# Weight and stopping rule for your mobility iteration

Hi Leilani,

Use $\lambda = 1.4$, and stop when the weighted change between two sweeps is below one sixth of your tolerance. This is for your 300 K run with 40 meV phonons.

By weighted change I mean this: take the change in mean free path at each energy $E$, divide it by $\lambda^{E/\omega}$ ($\omega$ is the phonon energy), and keep the largest absolute value. If your code stores the distribution instead, divide out the Boltzmann factor first.

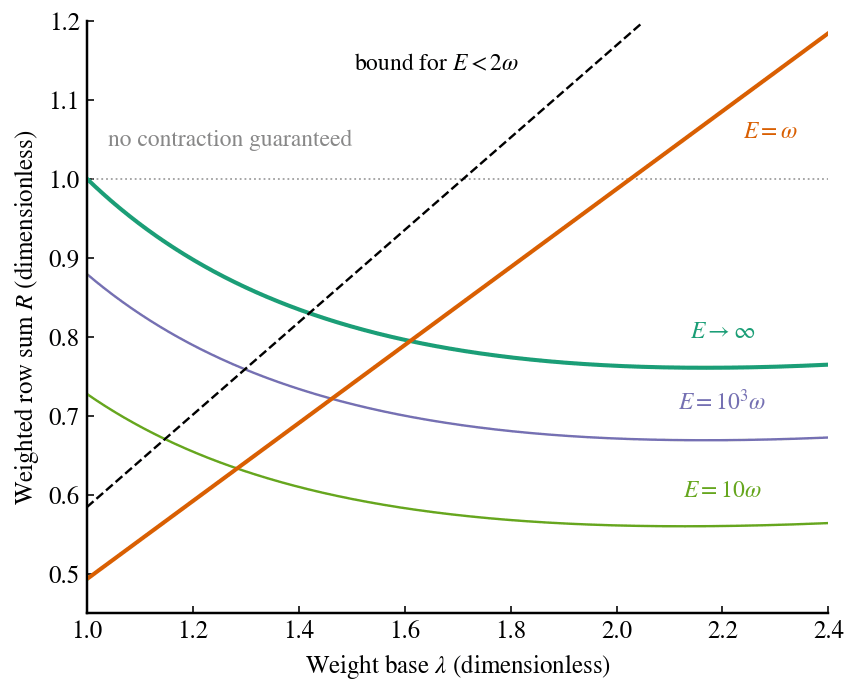

$R$ limits how much of the largest weighted error can survive one sweep at a given energy. A guarantee needs one $\lambda$ that keeps $R$ below 1 at every energy. Two curves settle that: the teal one is a ceiling for all energies from $2\omega$ up, and the dashed one is a ceiling for everything below.

They pull in opposite directions. Fast electrons emit phonons more often than they absorb them, so their error comes mostly from the energy one step down, where the weight divides it by $\lambda$. At $E=\omega$ an electron that emits is left with no energy and passes nothing back. Only absorption counts, and its contribution is multiplied by $\lambda$, hence the straight orange line. Follow that line to the $\lambda$ where teal is lowest: it is already above the dotted line, so the best weight for fast electrons loses the guarantee at threshold.

The best compromise these two ceilings allow is where dashed meets teal. Read the height there and call it $q$. The error still left after a sweep is at most $q/(1-q)$ times the last weighted change. With your reading, that factor should come out close to 5. I rounded up to 6, which is safe for any $q$ up to $6/7\approx0.86$. Both ceilings stay below that for $\lambda$ between 1.35 and 1.45, so there is no need to tune further.

The orange line meets teal further right and slightly lower, but orange checks a single energy, so I wouldn't base the guarantee on that crossing.

Two things to know when you use it:

- **The tolerance is weighted too.** At $E=2\omega$ the permitted error in the mean free path is $1.4^2\approx2$ times the number you set. If you need a strict limit at some higher energy, tighten the tolerance by $\lambda^{E/\omega}$.
- **The crossing moves with $\omega/k_BT$.** For another temperature or phonon energy, send me the values and I'll redraw the curves. They assume a parabolic band, few carriers and unscreened polar-phonon scattering. Adding elastic scattering keeps the guarantee; screening would need a new check.

Best,
Tomasz